\section*{Cooling beyond $ZT^2/2$ with a graded Seebeck profile: margin comments}

\paragraph{The result.}
A thermoelectric leg occupies $0\le x\le L$, with its cold end at $x=0$ and its hot end, held at $T_h$, at $x=L$. The thermal conductivity $\kappa$ and the power factor $A=\alpha^2/\rho$ have the same value at every $x$, and so has $Z=A/\kappa$. The Seebeck coefficient $\alpha(x)$ may be chosen anywhere in the range $\alpha_0\le\alpha\le\alpha_L$, with $\alpha_0>0$ and $r=\alpha_L/\alpha_0>1$; the resistivity then follows as $\rho=\alpha^2/A$. To leading order in $ZT_h$, the largest temperature difference at zero heat load is
\begin{equation}
\Delta T_{\max}=\frac{ZT_h^2}{2}\left(1+\frac12\ln\frac{\alpha_L}{\alpha_0}\right),
\label{result}
\end{equation}
and the profile that reaches it is
\begin{equation}
\alpha(x)=
\begin{cases}
\alpha_0, & 0\le x\le L/2,\\[2pt]
\dfrac{\alpha_0L}{2(L-x)}, & L/2\le x\le L-L/(2r),\\[6pt]
\alpha_L, & L-L/(2r)\le x\le L.
\end{cases}
\label{profile}
\end{equation}

\paragraph{1. On the heat balance.}
The leg is in a steady state, has constant cross-section, and loses no heat through its sides. Its contacts have no electrical or thermal resistance, and $\alpha$, $\rho$, $\kappa$ do not depend on temperature. The current density $J>0$ points along $+x$. The heat flux and the electric field are
\begin{equation}
q=\alpha TJ-\kappa\frac{dT}{dx},\qquad
E=\rho J+\alpha\frac{dT}{dx},
\end{equation}
and energy conservation reads $dq/dx=JE$. The metal contacts have zero Seebeck coefficient, so $q(0)$ is the heat drawn from the cold plate per unit area. Zero load means $q(0)=0$. Integration from the cold end gives
\begin{equation}
\kappa\frac{dT}{dx}=\alpha TJ-J^2\int_0^x\rho\,dx'-J\int_0^x\alpha\frac{dT}{dx'}\,dx'.
\label{balance}
\end{equation}
No derivative of $\alpha$ appears, so the balance also covers profiles with kinks and jumps.

\paragraph{2. On ``small $\Delta T/T$''.}
Define
\begin{equation}
\xi=\frac xL,\quad a=\frac{\alpha}{\alpha_0},\quad \tau=\frac{T}{T_h},\quad
\varepsilon=ZT_h,\quad j=\frac{J\alpha_0L}{AT_h}.
\end{equation}
Multiplication of \eqref{balance} by $L/(\kappa T_h)$ gives, with a prime for $d/d\xi$,
\begin{equation}
\tau'=\varepsilon\left[ja\tau-j^2\int_0^\xi a^2\,d\eta-j\int_0^\xi a\tau'\,d\eta\right],\qquad \tau(1)=1.
\label{scaled}
\end{equation}
Let $M$ be the least upper bound of $|\tau'|$. Since $\tau(1)=1$, it follows that $|\tau-1|\le M$. With $1\le a\le r$, equation \eqref{scaled} yields $M\le\varepsilon[jr(1+M)+j^2r^2+jrM]$, hence
\begin{equation}
M\le\frac{\varepsilon(jr+j^2r^2)}{1-2\varepsilon jr}\qquad(2\varepsilon jr<1).
\end{equation}
Let the currents be restricted to $0\le j\le j_m$ with a fixed $j_m>1$, and let $r$ be fixed. Then $M$ is of order $\varepsilon$, uniformly over all allowed profiles and currents. Setting $\tau=1$ and $\tau'=0$ inside the bracket therefore changes $\tau'$ by terms of order $\varepsilon^2$:
\begin{equation}
\tau'=\varepsilon\left[ja-j^2\int_0^\xi a^2\,d\eta\right]+O(\varepsilon^2).
\label{leading}
\end{equation}
The small parameter is thus $\varepsilon=ZT_h$. Replacing $T_h$ in \eqref{result} by the cold-end or the mean temperature changes $\Delta T/T_h$ at order $\varepsilon^2$, the order already dropped.

\paragraph{3. On the weight $L-x$.}
Integrate \eqref{leading} over the leg and exchange the order of the double integral. The value $a^2(\eta)$ is counted for every $\xi$ between $\eta$ and 1, so it receives the weight $1-\eta$. To leading order,
\begin{equation}
\frac{\Delta T}{T_h}=\varepsilon\,(jN-j^2D),\qquad
N=\int_0^1a\,d\xi,\qquad D=\int_0^1(1-\xi)a^2\,d\xi.
\label{parabola}
\end{equation}
For a given profile this parabola peaks at $j=N/(2D)$. In the original variables the peak is
\begin{equation}
\Delta T=\frac{AT_h^2}{4\kappa}\,
\frac{\left(\int_0^L\alpha\,dx\right)^2}{\int_0^L(L-x)\alpha^2\,dx}.
\label{functional}
\end{equation}
A uniform leg with $a=1$ has $N=1$ and $D=1/2$, which gives $ZT_h^2/2$ at $j=1$.

\paragraph{4. On the need for limits on $\alpha$.}
The Cauchy--Schwarz inequality applied to \eqref{functional} gives
\begin{equation}
N^2\le D\int_0^1\frac{d\xi}{1-\xi},
\end{equation}
with equality for $a\propto1/(1-\xi)$. The integral diverges at the hot end, so this inequality supplies no finite bound. The limits $\alpha_0$ and $\alpha_L$ must enter the maximisation.

\paragraph{5. On the optimum being global.}
The largest value over profiles and currents together does not depend on which is varied first. Hold $j>0$ fixed and write $u=1-\xi$ for the scaled distance to the hot end. Completing the square in the integrand of \eqref{parabola} gives
\begin{equation}
ja-j^2ua^2=\frac1{4u}-u\left(ja-\frac1{2u}\right)^2 .
\end{equation}
At each $u$ the best allowed $a$ is the one nearest to $1/(2ju)$:
\begin{equation}
a(u)=\min\left[r,\ \max\left(1,\frac1{2ju}\right)\right].
\label{clamp}
\end{equation}
The choice at one position does not restrict the choice at another, so \eqref{clamp} beats every other allowed profile at this $j$, monotonic or not. One maximisation over the single number $j$ remains.

\paragraph{6. On the position $L/2$.}
Take first $j\ge1/2$. The profile \eqref{clamp} equals 1 for $u\ge1/(2j)$, equals $1/(2ju)$ for $1/(2jr)\le u\le1/(2j)$, and equals $r$ below that. The three parts, in this order, add up to
\begin{align}
N&=\left(1-\frac1{2j}\right)+\frac{\ln r}{2j}+\frac1{2j}=1+\frac{\ln r}{2j},\\
D&=\left(\frac12-\frac1{8j^2}\right)+\frac{\ln r}{4j^2}+\frac1{8j^2}=\frac12+\frac{\ln r}{4j^2}.
\end{align}
Insertion in \eqref{parabola} gives
\begin{equation}
\frac{\Delta T}{\varepsilon T_h}=j-\frac{j^2}{2}+\frac{\ln r}{4}
=\frac12+\frac{\ln r}{4}-\frac{(j-1)^2}{2}.
\label{high}
\end{equation}
The maximum lies at $j=1$, where grading starts at $u=1/2$, that is, at $x=L/2$. This position does not depend on $r$.

\paragraph{7. On the small currents.}
For $1/(2r)\le j\le1/2$ the flat part at $\alpha_0$ has disappeared. The same integrals, with $u=1$ as the upper end of the graded part, give
\begin{equation}
\frac{\Delta T}{\varepsilon T_h}=\frac38+\frac14\ln(2jr),
\label{low}
\end{equation}
which increases with $j$ and joins \eqref{high} at $j=1/2$. For $0<j\le1/(2r)$ the whole leg sits at $\alpha_L$, and the value $jr-j^2r^2/2$ increases with $j$ because $jr\le1/2$. It joins \eqref{low} at $j=1/(2r)$. Hence $j=1$ is the maximum over all the currents considered. Setting $j=1$ in \eqref{high} proves \eqref{result}, and setting $j=1$ in \eqref{clamp} proves \eqref{profile}. The optimal current density is
\begin{equation}
J=\frac{AT_h}{\alpha_0L},
\label{current}
\end{equation}
the same as for a uniform leg with $\alpha=\alpha_0$.

\paragraph{8. On where the extra cooling arises.}
With $j=1$ and the optimal profile, \eqref{leading} gives to leading order
\begin{equation}
\frac{dT}{dx}=\frac{ZT_h^2}{L}\times
\begin{cases}
u, & 1/2\le u\le1,\\
1/(4u), & 1/(2r)\le u\le1/2,\\
r^2u, & 0\le u\le1/(2r).
\end{cases}
\end{equation}
The three parts contribute $3/8$, $(\ln r)/4$ and $1/8$ to $\Delta T/(ZT_h^2)$. Their sum reproduces \eqref{result} by a second route, and the logarithm comes from the graded part. Differentiating \eqref{leading} there gives $\tau''=\varepsilon(a'-a^2)$. The term $a'$ is heat absorbed because $\alpha$ rises along the current, and $a^2$ is Joule heat. Since $a=1/(2u)$ has $a'=1/(2u^2)=2a^2$, the absorption is twice the Joule heat at every point of the graded part.

\paragraph{9. On orientation and power.}
For the optimal profile $D=N/2$ and $\int_0^1a^2d\xi=r$. Exchanging the ends of the leg replaces $D$ by $r-N/2$, so the reversed leg at its own best current reaches
\begin{equation}
\Delta T_{\rm rev}=\frac{ZT_h^2}{4}\,\frac{N^2}{r-N/2},\qquad N=1+\frac12\ln r.
\label{reversed}
\end{equation}
This is below the uniform value $ZT_h^2/2$ if $N^2+N<2r$. Both sides equal 2 at $r=1$. The left side has the slope $(3+\ln r)/(2r)$, which is $3/2$ at $r=1$ and decreases for $r>1$, while the right side has slope 2. The inequality therefore holds for every $r>1$: the high Seebeck coefficient belongs at the hot end.

The electrical power per unit area is $J^2\int_0^L\rho\,dx$ to leading order. With \eqref{current} it equals
\begin{equation}
P=\frac{rAT_h^2}{L},
\label{power}
\end{equation}
which is $r$ times the power of the uniform leg at $j=1$.

\paragraph{10. On the frozen temperature.}
Equation \eqref{scaled} can also be solved without expansion in $\varepsilon$. Let $\tau_c=\tau(0)$. For a uniform leg, $a=1$ and $\int_0^\xi\tau'd\eta=\tau-\tau_c$, so
\begin{equation}
1-\tau_c=\varepsilon\left(j\tau_c-\frac{j^2}{2}\right)
=\frac{\varepsilon}{2}\left[\tau_c^2-(j-\tau_c)^2\right]\le\frac{\varepsilon\tau_c^2}{2}.
\end{equation}
A uniform leg that cools thus stays below $ZT_h^2/2$.

For the profile \eqref{profile} at $j=1$, differentiation of \eqref{scaled} gives $\tau''=\varepsilon(\tau a'-a^2)$ within each part. In the first part, $\tau=\tau_c+\varepsilon\tau_c\xi-\varepsilon\xi^2/2$. In the graded part, $u^2\tau''=\varepsilon(\tau/2-1/4)$, with the solution
\begin{equation}
\tau=\frac12+Bu^p+Cu^{q},\qquad p=\frac{1+\sqrt{1+2\varepsilon}}2,\quad q=1-p.
\end{equation}
In the last part, $\tau''=-\varepsilon r^2$. The profile is continuous, so $\tau$ and $\tau'$ are continuous at both joints. With $v=1/(2r)$ and $\tau(1)=1$, these conditions become
\begin{align}
\left(1+\frac\varepsilon2\right)\tau_c-2^{-p}B-2^{-q}C&=\frac12+\frac\varepsilon8,\nonumber\\
\varepsilon\tau_c+p\,2^{1-p}B+q\,2^{1-q}C&=\frac\varepsilon2,\label{full}\\
q\,v^pB+p\,v^qC&=\frac12+\frac\varepsilon8.\nonumber
\end{align}
Their solution gives $\Delta T=T_h(1-\tau_c)$ with the temperature left free in every term.

\paragraph{11. Illustration: a doping-graded silicon leg.}
A p-type silicon leg of length 1 mm has its hot end at 400 K, and its doping is graded so that $\alpha_L/\alpha_0=$ 3. The model assumes $\alpha_0=$ 0.15 mV/K, $A=$ 0.003 W/(m\,K$^2$) and $\kappa=$ 80 W/(m\,K) at every doping level in the leg. The results below belong to this model.

The small parameter is $\varepsilon=$ 0.0150. The Seebeck coefficient stays at $\alpha_0$ up to $x=$ 0.500 mm, rises as $1/(L-x)$ up to $x=$ 0.833 mm, and stays at 0.450 mV/K from there to the hot end. Equation \eqref{current} gives a current density of 8.00 A/mm$^2$, and \eqref{power} a power of 1.44 W/mm$^2$.

\begin{center}
\begin{tabular}{lc}
Leg & $\Delta T$ (K)\\ \hline
Uniform, $ZT_h^2/2$ & 3.00\\
Graded, \eqref{result} & 4.65\\
Graded and reversed, \eqref{reversed} & 1.62\\
Graded, \eqref{full} at $j=1$ & 4.57
\end{tabular}
\end{center}

Grading raises the leading-order temperature difference by 54.9 per cent. The solution of \eqref{full} lies 1.7 per cent below the leading-order value and still above $ZT_h^2/2$, so in this model the graded leg cools further than a uniform leg of the same $Z$ can at any current.

The leading-order $\Delta T$ of the graded leg climbs along a straight line on the logarithmic axis of $\alpha_L/\alpha_0$, while that of the reversed leg falls from the same starting value, $ZT_h^2/2$. The curves are drawn for $T_h=$ 400 K and $\varepsilon=$ 0.0150, both held fixed as the ratio varies. The solution of \eqref{full} at $j=1$ follows the straight line slightly below it.

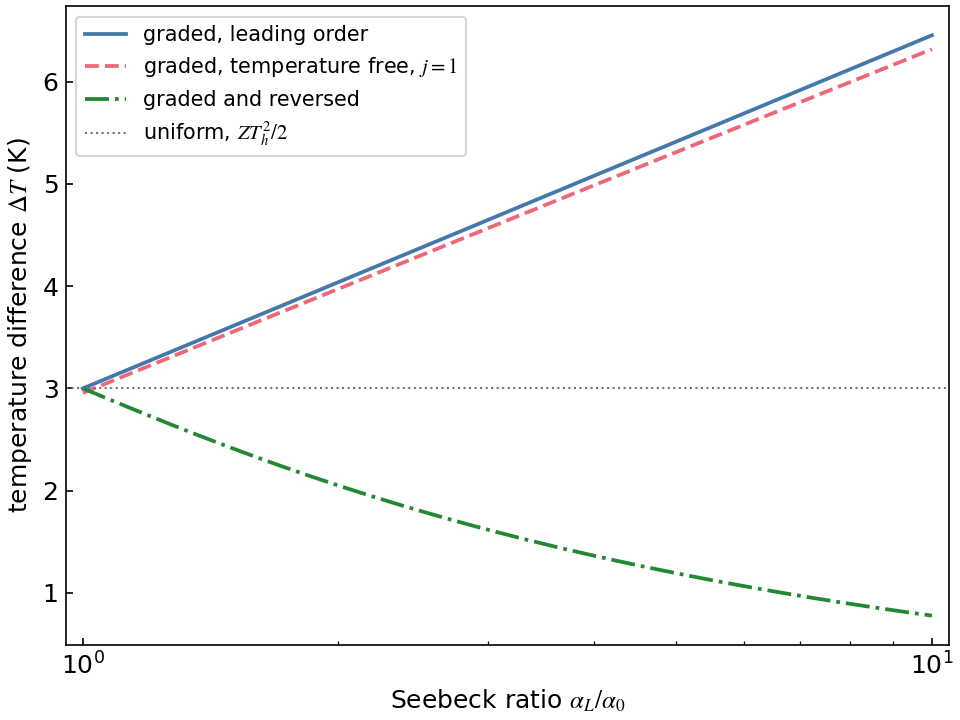

